# How stress and epitaxial strain turn the magnetization

The magnetization direction has direction cosines $\alpha_1,\alpha_2,\alpha_3$ along the cubic axes, with $\alpha_1^2+\alpha_2^2+\alpha_3^2=1$. Strains $\varepsilon_{ij}$ are tensor components, so the engineering shear is $2\varepsilon_{ij}$. Tension and elongation count as positive. All energies are per unit volume, strains are small, and the magnetization is uniform.

For a cubic crystal, take the elastic energy plus the lowest-order coupling between strain and magnetization:

$$
\begin{aligned}
e={}&\tfrac12c_{11}\sum_i\varepsilon_{ii}^2+c_{12}\sum_{i<j}\varepsilon_{ii}\varepsilon_{jj}+2c_{44}\sum_{i<j}\varepsilon_{ij}^2\\
&+B_1\sum_i\alpha_i^2\varepsilon_{ii}+2B_2\sum_{i<j}\alpha_i\alpha_j\varepsilon_{ij}.
\end{aligned}
$$

The crystal is elastically stable: $c_{11}>c_{12}$, $c_{11}+2c_{12}>0$ and $c_{44}>0$. These conditions also give $c_{11}>0$. Anisotropy that exists without strain is a separate term, added where it is needed.

At each stop marked **Predict**, write down an answer before reading on.

## Problem 1. The strain that magnetization makes

No stress acts on the crystal. Find its equilibrium strain, and express the magnetostriction constants $\lambda_{100}$ and $\lambda_{111}$ through $B_1$ and $B_2$.

**Predict:** if $B_1$ is negative, does the crystal lengthen or shorten along [100] when it is magnetized along [100], apart from any change that is the same for all magnetization directions?

### Solution

Set the derivative with respect to $\varepsilon_{ii}$ to zero. With $T=\varepsilon_{11}+\varepsilon_{22}+\varepsilon_{33}$,

$$(c_{11}-c_{12})\varepsilon_{ii}+c_{12}T=-B_1\alpha_i^2 .$$

Summing over the three axes gives $T=-B_1/(c_{11}+2c_{12})$. Put this back and separate the part that depends on direction:

$$\varepsilon_{ii}=-\frac{B_1}{c_{11}-c_{12}}\left(\alpha_i^2-\tfrac13\right)-\frac{B_1}{3(c_{11}+2c_{12})}.$$

The shear derivative, $4c_{44}\varepsilon_{ij}+2B_2\alpha_i\alpha_j=0$, gives

$$\varepsilon_{ij}=-\frac{B_2}{2c_{44}}\alpha_i\alpha_j\qquad(i\ne j).$$

The relative elongation along a unit vector $\mathbf g$ is $\delta(\mathbf g)=\sum_{ij}\varepsilon_{ij}g_ig_j$. Hence

$$
\begin{aligned}
\delta(\mathbf g)={}&-\frac{B_1}{c_{11}-c_{12}}\left(\sum_i\alpha_i^2g_i^2-\tfrac13\right)\\
&-\frac{B_2}{c_{44}}\sum_{i<j}\alpha_i\alpha_jg_ig_j-\frac{B_1}{3(c_{11}+2c_{12})}.
\end{aligned}
$$

The last term does not depend on the magnetization direction. Define $\lambda_{100}$ and $\lambda_{111}$ as the remaining elongation when the magnetization and the measuring direction both lie along [100] or both along [111].

For [100], the first bracket is $2/3$ and the shear sum vanishes. For [111], the first bracket vanishes and the shear sum is $1/3$. Therefore

$$\lambda_{100}=-\frac{2B_1}{3(c_{11}-c_{12})},\qquad \lambda_{111}=-\frac{B_2}{3c_{44}}.$$

A negative $B_1$ gives a positive $\lambda_{100}$, so the direction-dependent part is a lengthening. In terms of these constants,

$$
\begin{aligned}
\delta(\mathbf g)={}&\tfrac32\lambda_{100}\left(\sum_i\alpha_i^2g_i^2-\tfrac13\right)\\
&+3\lambda_{111}\sum_{i<j}\alpha_i\alpha_jg_ig_j+\text{const}.
\end{aligned}
$$

## Problem 2. Pull on the crystal

A uniaxial stress $\sigma$ now acts along $\mathbf g$, so that $\sigma_{ij}=\sigma g_ig_j$. Find the part of the energy that depends on both the stress and the magnetization direction.

**Predict:** magnetizing the crystal changes its length along $\mathbf g$ by the relative amount $\delta(\mathbf g)$. Should the energy shift be $-\sigma\delta$ or $-\tfrac12\sigma\delta$?

### Solution

At fixed stress, the quantity to minimize is $e-\sum_{ij}\sigma_{ij}\varepsilon_{ij}$. Collect the strain in one vector,

$$\mathbf u=(\varepsilon_{11},\varepsilon_{22},\varepsilon_{33},2\varepsilon_{23},2\varepsilon_{13},2\varepsilon_{12}).$$

Let $\mathsf C$ be the symmetric stiffness matrix for this vector. The magnetoelastic and stress terms are then $\mathbf b\cdot\mathbf u$ and $-\mathbf s\cdot\mathbf u$, with

$$
\begin{aligned}
\mathbf b&=(B_1\alpha_1^2,B_1\alpha_2^2,B_1\alpha_3^2,B_2\alpha_2\alpha_3,B_2\alpha_1\alpha_3,B_2\alpha_1\alpha_2),\\
\mathbf s&=\sigma(g_1^2,g_2^2,g_3^2,g_2g_3,g_1g_3,g_1g_2).
\end{aligned}
$$

The minimum of $\tfrac12\mathbf u\cdot\mathsf C\mathbf u+(\mathbf b-\mathbf s)\cdot\mathbf u$ lies at $\mathbf u=\mathsf C^{-1}(\mathbf s-\mathbf b)$. Its value is

$$-\tfrac12\,\mathbf s\cdot\mathsf C^{-1}\mathbf s+\mathbf s\cdot\mathsf C^{-1}\mathbf b-\tfrac12\,\mathbf b\cdot\mathsf C^{-1}\mathbf b .$$

The first term does not contain the magnetization direction, and the last does not contain the stress. The middle term is the one sought. Since $-\mathsf C^{-1}\mathbf b$ is the stress-free strain of Problem 1, the middle term equals $-\sigma\delta(\mathbf g)$. The factor is one, not one half.

Dropping terms independent of the magnetization direction,

$$\boxed{E_\sigma=-\tfrac32\lambda_{100}\,\sigma\sum_i\alpha_i^2g_i^2-3\lambda_{111}\,\sigma\sum_{i<j}\alpha_i\alpha_jg_ig_j}$$

This energy is linear in the stress. The contributions of several stresses therefore add, a property that Problem 5 uses.

## Problem 3. Read the easy direction

(a) Simplify $E_\sigma$ for $\lambda_{100}=\lambda_{111}=\lambda$.

(b) Keep the constants different and let the magnetization lie in the (001) plane at angle $\varphi$ from [100]. Compare stress along [100] with stress along [110].

**Predict:** which magnetostriction constant decides the in-plane direction when the stress is along [110]?

### Solution

**(a)** The two sums combine into a square, because

$$\sum_i\alpha_i^2g_i^2+2\sum_{i<j}\alpha_i\alpha_jg_ig_j=(\boldsymbol\alpha\cdot\mathbf g)^2 .$$

Let $\psi$ be the angle between magnetization and stress. Then

$$E_\sigma=-K_\sigma\cos^2\psi,\qquad K_\sigma=\tfrac32\lambda\sigma .$$

For $\lambda\sigma>0$, the stress term has its minimum along the stress axis. For $\lambda\sigma<0$, it has its minimum everywhere in the plane perpendicular to that axis. Tension and compression thus have opposite effects.

**(b)** Stress along [100] has $\mathbf g=(1,0,0)$. The shear sum vanishes, leaving

$$E_\sigma=-\tfrac32\lambda_{100}\sigma\cos^2\varphi .$$

Stress along [110] has $\mathbf g=(1,1,0)/\sqrt2$. The first sum is now $\tfrac12(\cos^2\varphi+\sin^2\varphi)=\tfrac12$, independent of $\varphi$. The second is $\tfrac12\cos\varphi\sin\varphi$, so

$$E_\sigma=-\tfrac34\lambda_{100}\sigma-\tfrac34\lambda_{111}\sigma\sin2\varphi .$$

For stress along [110], $\lambda_{111}$ decides the direction. Magnetization along $[1\bar10]$ costs $\tfrac32\lambda_{111}\sigma$ more than magnetization along [110]. This difference is negative when $\lambda_{111}\sigma<0$.

## Problem 4. Clamp a film instead of pulling it

A (001) film is held by its substrate at $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$ and $\varepsilon_{xy}=0$. The axes $x,y,z$ are the cubic axes, and $z$ is the film normal. The top surface is free of traction and the strain is uniform through the film. Let $\theta$ be the angle between magnetization and normal. Find the strain-induced anisotropy.

**Predict:** the film can relax along $z$. For $c_{12}>0$, does this relaxation strengthen or weaken the anisotropy due to $\varepsilon$?

### Solution

The in-plane strains are fixed, whereas $\varepsilon_{zz}$, $\varepsilon_{xz}$ and $\varepsilon_{yz}$ adjust to minimize $e$. The derivative with respect to $\varepsilon_{zz}$ gives

$$c_{11}\varepsilon_{zz}+2c_{12}\varepsilon+B_1\alpha_3^2=0,$$

and therefore

$$\varepsilon_{zz}=-\frac{2c_{12}}{c_{11}}\varepsilon-\frac{B_1}{c_{11}}\alpha_3^2 .$$

Insert this into the energy. The part that contains both $B_1$ and $\varepsilon$ is

$$B_1\varepsilon(\alpha_1^2+\alpha_2^2)-\frac{2c_{12}}{c_{11}}B_1\varepsilon\,\alpha_3^2 .$$

Use $\alpha_1^2+\alpha_2^2=1-\alpha_3^2$ and $\alpha_3=\cos\theta$. Apart from the constant $B_1\varepsilon$,

$$\boxed{E_\varepsilon=-K_u\cos^2\theta,\qquad K_u=B_1\varepsilon\left(1+\frac{2c_{12}}{c_{11}}\right)}$$

The 1 in the bracket comes from the imposed in-plane strain, and $2c_{12}/c_{11}$ comes from the relaxation along the normal. For $c_{12}>0$ the two have the same sign, so relaxation strengthens the anisotropy.

The minimization also leaves two terms of second order in the coupling constants:

$$-\frac{B_1^2}{2c_{11}}\alpha_3^4-\frac{B_2^2}{2c_{44}}\alpha_3^2(\alpha_1^2+\alpha_2^2).$$

The second comes from $\varepsilon_{xz}$ and $\varepsilon_{yz}$. Neither depends on $\varepsilon$, so neither belongs to the strain-induced anisotropy.

A positive $K_u$ favours the normal, and a negative $K_u$ favours the film plane. For $\lambda_{100}>0$ and $c_{12}>0$, $B_1$ is negative. In-plane compression then favours the normal, while in-plane tension favours the plane.

## Problem 5. Make the two routes meet

Derive $K_u$ again from the stress formula of Problem 2. Use the equal stresses $\sigma_f$ along $x$ and $y$ that would produce the strain $\varepsilon$ in the same elastic film without magnetoelastic coupling.

**Predict:** two stresses now act in the plane. Will $K_u$ contain $+\tfrac32\lambda_{100}\sigma_f$, $-\tfrac32\lambda_{100}\sigma_f$ or twice one of these?

### Solution

Without coupling, $\varepsilon_{zz}=-2c_{12}\varepsilon/c_{11}$. The in-plane stress is

$$
\begin{aligned}
\sigma_f&=(c_{11}+c_{12})\varepsilon+c_{12}\varepsilon_{zz}\\
&=\frac{(c_{11}-c_{12})(c_{11}+2c_{12})}{c_{11}}\,\varepsilon .
\end{aligned}
$$

By linearity, add the energies for $\mathbf g$ along $x$ and along $y$. Their shear sums vanish:

$$E=-\tfrac32\lambda_{100}\sigma_f(\alpha_1^2+\alpha_2^2)=-\tfrac32\lambda_{100}\sigma_f+\tfrac32\lambda_{100}\sigma_f\cos^2\theta .$$

Comparison with $-K_u\cos^2\theta$ gives $K_u=-\tfrac32\lambda_{100}\sigma_f$. The sign is negative because the stresses act across the normal, and there is no factor of two. Now insert $\sigma_f$ and $B_1=-\tfrac32\lambda_{100}(c_{11}-c_{12})$:

$$K_u=-\tfrac32\lambda_{100}(c_{11}-c_{12})\left(1+\frac{2c_{12}}{c_{11}}\right)\varepsilon=B_1\varepsilon\left(1+\frac{2c_{12}}{c_{11}}\right).$$

The stress route and the strain route agree.

## Problem 6. Let the two in-plane strains differ

The substrate now imposes $\varepsilon_{xx}=\varepsilon_x$ and $\varepsilon_{yy}=\varepsilon_y$, still with $\varepsilon_{xy}=0$. Find the strain-induced energy and its form for in-plane magnetization.

**Predict:** does the relaxation factor $1+2c_{12}/c_{11}$ appear in the in-plane anisotropy?

### Solution

In the condition for $\varepsilon_{zz}$, replace $2\varepsilon$ by $\varepsilon_x+\varepsilon_y$. The part of the energy linear in both $B_1$ and the imposed strains becomes

$$E_\varepsilon=B_1\left[\alpha_1^2\varepsilon_x+\alpha_2^2\varepsilon_y-\frac{c_{12}}{c_{11}}(\varepsilon_x+\varepsilon_y)\alpha_3^2\right].$$

For in-plane magnetization, $\alpha_1=\cos\varphi$, $\alpha_2=\sin\varphi$ and $\alpha_3=0$. The relaxation term drops out:

$$E_\varepsilon=B_1\varepsilon_y-K_{xy}\cos^2\varphi,$$

$$K_{xy}=-B_1(\varepsilon_x-\varepsilon_y)=\tfrac32\lambda_{100}(c_{11}-c_{12})(\varepsilon_x-\varepsilon_y).$$

An equal strain along both axes cannot select an in-plane direction through this term. A strain difference can. Its effect equals that of a uniaxial stress $(c_{11}-c_{12})(\varepsilon_x-\varepsilon_y)$ along $x$.

## Problem 7. A FeGa film on PMN-PT: can strain lift the magnetization?

Consider a memory cell with a FeGa film on piezoelectric PMN-PT. The film is modelled as a cubic (001) crystal with these assumed parameters:

| Quantity | Assumed value |
|---|---|
| $c_{11}$ | 200 GPa |
| $c_{12}$ | 150 GPa |
| $\lambda_{100}$ | 2 × 10⁻⁴ |
| magnetization $M_s$ | 1.4 × 10⁶ A/m |
| equal in-plane compression at zero voltage | 0.2 % |

The film is much wider than it is thick and is treated as an infinite plate, whose demagnetizing energy is $\tfrac12\mu_0M_s^2\cos^2\theta$. Strain-independent magnetoelastic terms are left out of the model. Does the compression make the normal the easy direction?

**Predict:** first give the sign of $K_u$. Then decide which energy it has to beat.

### Solution

The coupling constant is

$$B_1=-\tfrac32\lambda_{100}(c_{11}-c_{12}),$$

which gives −15.0 MJ/m³. Both $B_1$ and the strain are negative, so $K_u$ is positive and favours the normal. Problem 4 gives $K_u$ = 75.0 kJ/m³.

The demagnetizing energy has the opposite preference. Its coefficient $\tfrac12\mu_0M_s^2$ is 1230 kJ/m³, which is larger than $K_u$. The magnetization therefore stays in the plane.

The two terms balance at an equal in-plane compression of magnitude

$$|\varepsilon_c|=\frac{\mu_0M_s^2}{2|B_1|(1+2c_{12}/c_{11})}.$$

In this linear model, that is 3.28 %.

## Problem 8. Turn the magnetization with a voltage

The film of Problem 7 also has an assumed strain-independent in-plane anisotropy $-K_0\alpha_1^2$, with $K_0$ = 10 kJ/m³. All other strain-independent anisotropy except the demagnetizing energy is left out. At zero voltage, the easy axis is thus $x$.

A voltage $V$ = 5 V acts across a PMN-PT layer of assumed thickness $t$ = 5000 nm. The model layer responds linearly: it contracts along $x$ and expands along $y$, with assumed coefficients $d_x$ = 1 nm/V and $d_y$ = 0.5 nm/V, both written as magnitudes. The film is assumed to follow these strains fully, and $x,y$ are its cubic axes. Find the new easy axis and the voltage at which it changes.

**Predict:** $\lambda_{100}$ is positive and $x$ is compressed relative to $y$. Toward which axis does the voltage push the magnetization? Does the initial equal compression shift the threshold?

### Solution

The voltage adds the strains

$$\Delta\varepsilon_x=-\frac{d_xV}{t},\qquad \Delta\varepsilon_y=\frac{d_yV}{t}.$$

They are −0.100 % and 0.0500 %. The initial compression is equal along both axes, so it cancels in $\varepsilon_x-\varepsilon_y$. Problem 6 then gives

$$K_{xy}=-\tfrac32\lambda_{100}(c_{11}-c_{12})\frac{(d_x+d_y)V}{t},$$

or −22.5 kJ/m³. An equivalent uniaxial stress along $x$ would be −75.0 MPa, where the negative sign means compression.

The total in-plane energy is $-(K_0+K_{xy})\cos^2\varphi$ plus a constant. Its coefficient $K_0+K_{xy}$ is −12.5 kJ/m³. This is negative, so the in-plane minimum has moved from $x$ to $y$.

To include directions out of the plane, write the whole model energy as $A_x\alpha_1^2+A_y\alpha_2^2+A_z\alpha_3^2$, where

$$
\begin{aligned}
A_x&=B_1\varepsilon_x-K_0,\qquad A_y=B_1\varepsilon_y,\\
A_z&=\tfrac12\mu_0M_s^2-B_1\frac{c_{12}}{c_{11}}(\varepsilon_x+\varepsilon_y).
\end{aligned}
$$

Here $\varepsilon_x$ and $\varepsilon_y$ include the initial compression. Since the squares $\alpha_i^2$ sum to one, the energy is a weighted mean of the three coefficients. The easy axis belongs to the smallest coefficient.

| Coefficient | At zero voltage, kJ/m³ | At the applied voltage, kJ/m³ |
|---|---:|---:|
| $A_x$ | 20.0 | 35.0 |
| $A_y$ | 30.0 | 22.5 |
| $A_z$ | 1190 | 1180 |

The smallest entry changes from $A_x$ to $A_y$. The easy axis of the model cell therefore turns by a quarter turn within the film plane.

The threshold follows from $K_0+K_{xy}=0$:

$$V_c=\frac{2K_0t}{3\lambda_{100}(c_{11}-c_{12})(d_x+d_y)}.$$

Its value is 2.22 V, below the applied voltage. The initial equal compression does not enter.

The plot below shows $A_x$ and $A_y$ against the voltage, with the initial compression fixed at 0.2 %, $K_0$ at 10 kJ/m³ and $t$ at 5000 nm. As the voltage grows, $A_x$ rises and $A_y$ falls. They cross at $V_c$, so the lower coefficient, and with it the easy axis, belongs to $x$ before the crossing and to $y$ after it.

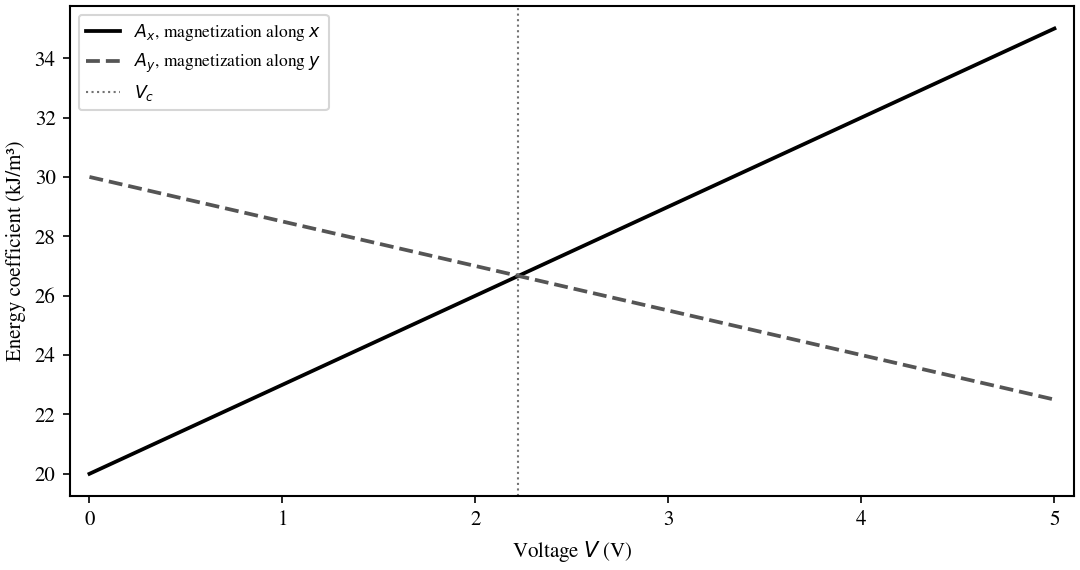

The energy contains squares of the direction cosines, so $+y$ and $-y$ have equal energy. The voltage selects the axis, but this energy does not select the sense of magnetization along it.